# First Wien effect of a symmetric strong electrolyte: two derivations

## Definitions and claim

Cations carry charge $+q$ and anions $-q$, with $q=ze$, and each species has number density $n$. The solvent has permittivity $\varepsilon$ and viscosity $\eta$, both constant, and $\beta=1/kT$. The uniform field $E$ points along $+z$. I use

$$\kappa^2=\frac{2nq^2}{\varepsilon kT},\qquad \ell=\frac{q^2}{4\pi\varepsilon kT},\qquad x=\frac{qE}{\kappa kT},\qquad r_h=\frac{kT}{3\pi\eta(D_++D_-)} .$$

A cation drifts at $D_+\beta(qE+F_+)+v_{el}$. Here $F_+$ is the relaxation force from its distorted atmosphere, and $v_{el}$ is the solvent velocity that the atmosphere creates at the ion. The anion has the mirror-image expression. I define $g$ and $\Phi$ by

$$F_+=-\tfrac12\kappa\ell\,g(x)\,qE,\qquad v_{el}=-\frac{qE\kappa}{6\pi\eta}\,\Phi(x).$$

Adding the two drift speeds and dividing by their value at infinite dilution gives the molar conductivity

$$\frac{\Lambda(x)}{\Lambda_0}=1-\tfrac12\kappa\ell\,g(x)-\kappa r_h\,\Phi(x).\tag{1}$$

The claim has three parts.

- At low field, $\Lambda(x)-\Lambda(0)\propto x^2$.
- As $x\to\infty$, $g\to0$.
- As $x\to\infty$, $\Phi\to2^{-1/2}$, with $\Phi(0)=1$.

In the integrals below, lengths are in units of $1/\kappa$, $\mathbf k$ is the scaled wavevector, and $\mu=k_z/k$. The Fourier convention is $\hat f(\mathbf k)=\int e^{-i\mathbf k\cdot\mathbf r}f(\mathbf r)\,d^3r$, so $\partial_z\to ik_z$. Recurring abbreviations are

$$a=k^2+\tfrac12,\qquad b=\sqrt{1+x^2\mu^2},\qquad Q=k^2+b^2,\qquad s=xk\mu .$$

## Route A: stationary pair correlations

**Pair equation.** I write the pair distribution as $n^2[1+h_{ab}(\mathbf r)]$, where $\mathbf r$ is the position of ion $a$ relative to ion $b$. Near $b$, ion $a$ feels the external force and $-q_a\nabla\psi_b$, where $\psi_b$ is the mean potential of $b$ with its atmosphere. I drop products of $h$ with an interionic force or with an ion-driven flow. A flow multiplying the uniform part of the distribution gives nothing, because it is divergence-free. With $q_a=\sigma_aq$ and $\sigma_a=\pm1$, stationarity of the pair density reads, in unscaled lengths,

$$D_a\left[\sigma_a\kappa x\,\partial_zh_{ab}-\nabla^2h_{ab}-\beta q_a\nabla^2\psi_b(\mathbf r)\right]+D_b\left[-\sigma_b\kappa x\,\partial_zh_{ab}-\nabla^2h_{ab}-\beta q_b\nabla^2\psi_a(-\mathbf r)\right]=0 .$$

Poisson's equation supplies the potentials:

$$-\beta q_a\nabla^2\psi_b(\mathbf r)=\frac{\kappa^2}{2n}\,\sigma_a\Big[\sigma_b\delta(\mathbf r)+n\sum_c\sigma_ch_{cb}(\mathbf r)\Big].$$

The term with $\psi_a(-\mathbf r)$ follows by exchanging $a$ and $b$ and using $h_{ca}(-\mathbf r)=h_{ac}(\mathbf r)$.

Let $H$ be the transform of $nh_{++}=nh_{--}$ and $G$ that of $nh_{+-}$. The transform of $nh_{-+}$ is then $G^*$. For like ions the field terms cancel, while for unlike ions they add:

$$aH-\tfrac12\mathrm{Re}\,G=-\tfrac12,\qquad (a+is)\,G=\tfrac12(1+H).\tag{2}$$

The common factor $D_++D_-$ has dropped out of the second equation, so the correlations do not depend on the mobilities.

**Solution.** The second equation gives $\mathrm{Re}\,G=a(1+H)/[2(a^2+s^2)]$. Since $a-\tfrac12=k^2$, the first can be written $a(1+H)-\tfrac12\mathrm{Re}\,G=k^2$. Elimination gives

$$1+H=\frac{k^2(a^2+s^2)}{a\,(a^2+s^2-\tfrac14)} .$$

The identity $a^2-\tfrac14+s^2=k^2Q$ then leads to

$$G=\frac{a-is}{2aQ},\qquad H=-\frac{a+x^2\mu^2}{2aQ}.\tag{3}$$

**Relaxation force.** The atmosphere of a cation has charge transform $q(H-G^*)$. Its field at the ion comes from the part odd in $k_z$, which is $\mathrm{Im}\,G$:

$$F_+=\frac{q^2\kappa^2}{\varepsilon}\int\!\frac{d^3k}{(2\pi)^3}\,\frac{\mu}{k}\,\mathrm{Im}\,G=-\frac{q^2\kappa^2x}{\varepsilon}\int\!\frac{d^3k}{(2\pi)^3}\,\frac{\mu^2}{2aQ}.$$

Dividing by $qE=\kappa xkT$ and comparing with the definition of $g$, I get

$$g(x)=\frac2\pi\int_0^1\!d\mu\,\mu^2\int_0^\infty\!\frac{k^2\,dk}{(k^2+\frac12)(k^2+b^2)} .$$

The inner integral is $\dfrac{\pi}{2(b+1/\sqrt2)}$, hence

$$g(x)=\int_0^1\frac{\mu^2\,d\mu}{\sqrt{1+x^2\mu^2}+1/\sqrt2}.\tag{4}$$

**Electrophoretic velocity.** The atmospheric ions pass the forces on them to the solvent. To linear order in $h$, the interionic forces on the two species cancel because their mean densities are equal. The thermal force density is a gradient, which the pressure balances. What remains is the external force on the atmospheric charge. The Stokes equation for incompressible flow then gives

$$v_{el}=\frac{qE\kappa}{\eta}\int\!\frac{d^3k}{(2\pi)^3}\,\frac{1-\mu^2}{k^2}\,(H-\mathrm{Re}\,G),\qquad H-\mathrm{Re}\,G=-\frac{k^2+\frac12b^2}{(k^2+\frac12)(k^2+b^2)} .$$

Partial fractions give the radial integral

$$\int_0^\infty\frac{k^2+\frac12b^2}{(k^2+\frac12)(k^2+b^2)}\,dk=\frac\pi2\,\frac{(b^2-1)/\sqrt2+b/2}{b^2-\frac12}=\frac\pi2\,\frac{b+\sqrt2}{\sqrt2\,b+1}.$$

The last step uses $b^2+b/\sqrt2-1=(b+\sqrt2)(b-1/\sqrt2)$. Therefore

$$\Phi(x)=\frac32\int_0^1(1-\mu^2)\,\frac{b+\sqrt2}{\sqrt2\,b+1}\,d\mu .\tag{5}$$

**Low field.** At $x=0$, $b=1$, so $g(0)=(2-\sqrt2)/3$ and $\Phi(0)=1$. To next order $b\simeq1+x^2\mu^2/2$. The derivative of $1/(b+1/\sqrt2)$ at $b=1$ is $-(2-\sqrt2)^2=-2(3-2\sqrt2)$. That of $(b+\sqrt2)/(\sqrt2b+1)$ is $-(3-2\sqrt2)$. The angular integrals are $\int_0^1\mu^4d\mu=\tfrac15$ and $\tfrac32\int_0^1(1-\mu^2)\mu^2d\mu=\tfrac15$, so

$$g\simeq\frac{2-\sqrt2}{3}-\frac{3-2\sqrt2}{5}\,x^2,\qquad \Phi\simeq1-\frac{3-2\sqrt2}{10}\,x^2 .\tag{6}$$

Inserting this in (1) gives the quadratic law

$$\frac{\Lambda(x)-\Lambda(0)}{\Lambda_0}\simeq\frac{3-2\sqrt2}{10}\,\kappa(\ell+r_h)\,x^2 .\tag{7}$$

**High field.** The denominator in (4) exceeds $x\mu$, so $0<g(x)<1/(2x)$ and the relaxation term vanishes. In (5) the fraction lies between $1/\sqrt2$ and 1, and it tends to $1/\sqrt2$ for every $\mu>0$. Dominated convergence gives $\Phi\to1/\sqrt2$.

Equation (3) shows the mechanism. For fixed $k>0$ and $\mu\ne0$, $G\to0$ and $H\to-1/(2k^2+1)$. Cations and anions become uncorrelated, and each ion keeps a correlation hole among ions of its own sign. The inverse length of that hole is $\kappa/\sqrt2$ in place of $\kappa$.

## Route B: dressed Brownian walkers

Here I start from fluctuating densities in time and set $D_+=D_-=D$. Time is in units of $1/(D\kappa^2)$, and signals vary as $e^{-i\omega t}$.

**Free walkers.** Without interactions, the density amplitudes $\nu_\pm$ of drifting Brownian ions obey $P_\pm\nu_\pm=\xi_\pm$ with

$$P_\pm=k^2\pm is-i\omega .$$

The noises $\xi_\pm$ are independent and white. I normalise amplitudes so that uncorrelated ions have equal-time intensity 1. Since $\int d\omega/(2\pi|P_\pm|^2)=1/(2k^2)$, the noise intensity is $2k^2$.

**Dressing.** The charge amplitude $c=n_+-n_-$ creates a potential that acts on the uniform mean densities. In the linearised equations this gives

$$n_\pm=\nu_\pm\mp\frac{c}{2P_\pm},\qquad c=\frac{\nu_+-\nu_-}{\epsilon},\qquad \epsilon(\mathbf k,\omega)=1+\frac12\left(\frac1{P_+}+\frac1{P_-}\right).$$

So $\epsilon$ is the dielectric function of two counter-drifting ion streams.

**Drag between the streams.** The force on cations needs the imaginary part of $\langle c\,n_+^*\rangle$. Inserting the dressed amplitudes, the cation–cation contributions cancel:

$$\mathrm{Im}\langle c\,n_+^*\rangle_\omega=\frac{k^2}{|\epsilon|^2}\left[\frac{\mathrm{Im}(1/P_+)}{|P_-|^2}-\frac{\mathrm{Im}(1/P_-)}{|P_+|^2}\right]=-\frac{2k^2s}{|\Delta|^2}.$$

Here I used $\mathrm{Im}(1/P_\pm)=(\omega\mp s)/|P_\pm|^2$. The denominator is that of a damped oscillator:

$$\Delta=P_+P_-\epsilon=-\omega^2-2ia\omega+k^2Q .$$

For $A,B>0$, contour integration gives

$$\int\!\frac{d\omega}{2\pi}\,\frac{1}{(B-\omega^2)^2+A^2\omega^2}=\frac1{2AB},\qquad \int\!\frac{d\omega}{2\pi}\,\frac{\omega^2}{(B-\omega^2)^2+A^2\omega^2}=\frac1{2A}.$$

With $A=2a$ and $B=k^2Q$, the equal-time value is $\mathrm{Im}\langle c\,n_+^*\rangle=-s/(2aQ)$. The mean force per cation is therefore

$$F_+=\frac{q^2\kappa^2}{\varepsilon}\int\frac{d^3k}{(2\pi)^3}\,\frac\mu k\left(-\frac{s}{2aQ}\right).$$

This time I integrate over the angle first. With $K^2=k^2+1$,

$$g(x)=\frac2\pi\int_0^\infty\!dk\,\frac{k^2}{k^2+\frac12}\left[\frac1{x^2}-\frac{K}{x^3}\arctan\frac xK\right].\tag{8}$$

**Charge fluctuations and flow.** The charge intensity follows from the same two frequency integrals:

$$S_{cc}=\int\!\frac{d\omega}{2\pi}\,\frac{2k^2(|P_+|^2+|P_-|^2)}{|\Delta|^2}=\int\!\frac{d\omega}{2\pi}\,\frac{4k^2(\omega^2+k^4+s^2)}{|\Delta|^2}=2-\frac1a\left(1+\frac{k^2}{Q}\right).$$

The linearised force density on the solvent is $E$ times the charge density, up to a gradient. The 2 in $S_{cc}$ is each ion's correlation with itself. It describes the ion's own motion through the solvent, which $D$ already contains, so I subtract it. Charge symmetry makes the solvent velocities at cations and anions opposite, hence

$$v_{el}=\frac{qE\kappa}{2\eta}\int\!\frac{d^3k}{(2\pi)^3}\,\frac{1-\mu^2}{k^2}\,(S_{cc}-2),$$

$$\Phi(x)=\frac3{2\pi}\int_0^1\!d\mu\,(1-\mu^2)\int_0^\infty\!\frac{dk}{k^2+\frac12}\left(1+\frac{k^2}{Q}\right).$$

The first term in the bracket contains no field. It integrates to $\frac3{2\pi}\cdot\frac23\cdot\frac{\pi}{\sqrt2}=\frac1{\sqrt2}$. Doing the angle first in the second term,

$$\Phi(x)=\frac1{\sqrt2}+\frac34\,[\,j(x)-g(x)\,],\qquad j(x)=\frac2\pi\int_0^\infty\!dk\,\frac{k^2}{k^2+\frac12}\,\frac{\arctan(x/K)}{xK}.\tag{9}$$

**High field.** As $x\to\infty$ the bracket in (8) and the factor $\arctan(x/K)/(xK)$ in (9) tend to zero at each $k$. They are bounded by $K^{-2}/3$ and $K^{-2}$, which are integrable. So $g\to0$, $j\to0$ and $\Phi\to1/\sqrt2$.

**Low field.** The arctangent series turns the bracket in (8) into $K^{-2}/3-K^{-4}x^2/5$ and the factor in (9) into $K^{-2}-K^{-4}x^2/3$, with remainders of order $x^4$. Two integrals are needed. Partial fractions give

$$I_1=\frac2\pi\int_0^\infty\frac{k^2\,dk}{(k^2+\frac12)(k^2+1)}=\frac2\pi\int_0^\infty\!\left[\frac2{k^2+1}-\frac1{k^2+\frac12}\right]dk=2-\sqrt2,$$

$$I_2=\frac2\pi\int_0^\infty\frac{k^2\,dk}{(k^2+\frac12)(k^2+1)^2}=\frac2\pi\int_0^\infty\!\left[\frac2{(k^2+1)^2}+\frac2{k^2+1}-\frac2{k^2+\frac12}\right]dk=3-2\sqrt2 .$$

Thus $g\simeq I_1/3-I_2x^2/5$, and

$$\Phi\simeq\frac1{\sqrt2}+\frac{I_1}{2}-\frac{I_2}{10}x^2=1-\frac{3-2\sqrt2}{10}x^2 .$$

These are the expansions (6), so (1) again yields (7).

## Numbers for NaCl at 10 mM

I model the NaCl solution as a fully dissociated 1:1 electrolyte at 10 mM (1 mM is 1 mol/m³) and 298 K. The assumed parameters are a relative permittivity of 80, a viscosity of 0.001 Pa s and a diffusion coefficient of 1.5 × 10⁻⁹ m²/s for both ions. The results below belong to this model.

The screening length is $1/\kappa=$ 3.07 nm, and $\ell=$ 0.701 nm, $r_h=$ 0.146 nm. The field at which $x=1$ is 8.36 × 10⁶ V/m. At zero field the relaxation term in (1) is 2.23 % of $\Lambda_0$, and the electrophoretic term is 4.74 %.

The table uses (4) and (5) in (1). Its last column is the quadratic law (7).

| $E$ (V/m) | $x$ | drop of $g/g(0)$ (%) | drop of $\Phi$ (%) | $[\Lambda(x)-\Lambda(0)]/\Lambda_0$ (%) | quadratic law (%) |
|---|---|---|---|---|---|
| 10⁶ | 0.120 | 0.250 | 0.0244 | 0.00673 | 0.00676 |
| 2 × 10⁶ | 0.239 | 0.983 | 0.0968 | 0.0265 | 0.0270 |
| 5 × 10⁶ | 0.598 | 5.54 | 0.568 | 0.150 | 0.169 |

All three fields have $x<1$. At the lowest one, the quadratic law agrees with the full expression to within 1 percent of the increase.

The field $E$ is varied in the plot, at a fixed 10 mM and 298 K and with $\varepsilon$, $\eta$ and the diffusion coefficients as above, to compare the conductivity increase from (1) with the quadratic law (7). The two curves run together at low field and separate as $x$ approaches and passes 1. The quadratic law keeps rising, while the full expression bends over towards its high-field limit of 3.62 % of $\Lambda_0$.

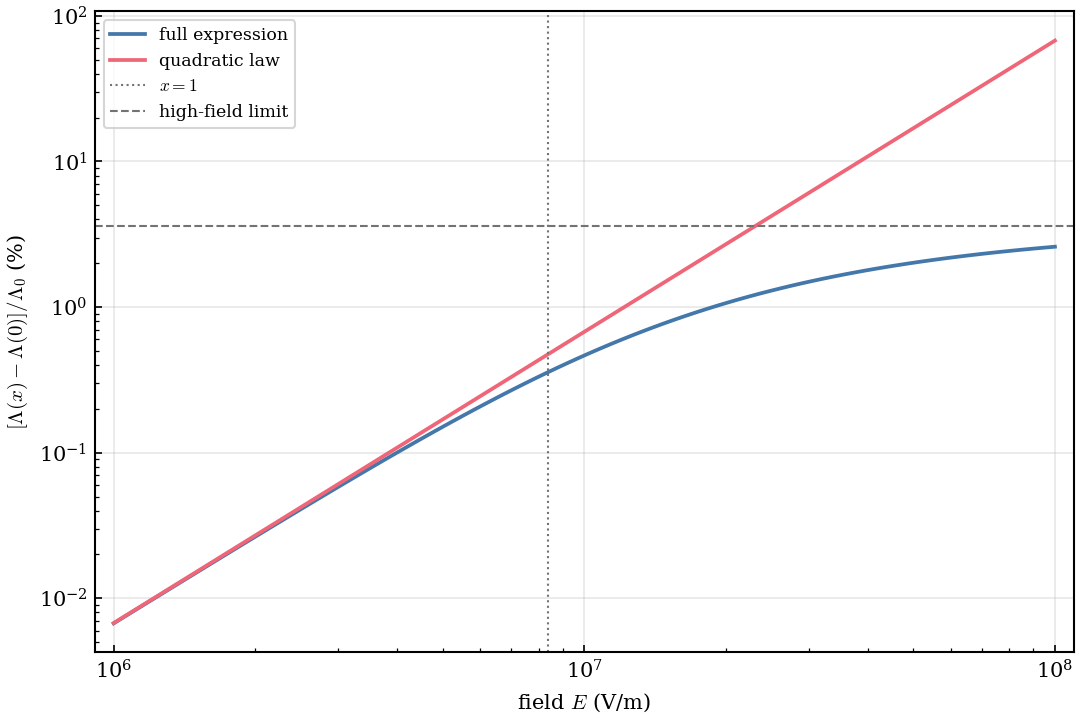

## What each route assumes

**Both routes.** The ions are point charges of equal and opposite valence, fully dissociated, in a solvent of constant $\varepsilon$, $\eta$ and $T$. Ion motion is overdamped, and the flow is incompressible Stokes flow. Interionic effects are kept to first order, so relaxation and electrophoresis add in (1) without a cross term. Neither route assumes small $x$ before the low-field expansion.

**Route A.** The pair distribution is stationary, and the mean force on one ion near another comes from the mean potential $\psi$. This closes the pair equation without three-ion distributions. The diffusion coefficients $D_+$ and $D_-$ may differ. No noise spectrum or time-dependent response enters.

**Route B.** The densities fluctuate about uniform means and obey linear equations with independent white noises, whose strength is fixed by uncorrelated Brownian ions. No closure for a pair distribution is postulated. I set $D_+=D_-$, which makes the coefficients of the oscillator denominator real. Route A then extends the resulting $g$ and $\Phi$ to unequal diffusion coefficients.

The two descriptions meet at the equal-time correlations: $S_{cc}=2(1+H-\mathrm{Re}\,G)$ and $\mathrm{Im}\langle c\,n_+^*\rangle=\mathrm{Im}\,G$.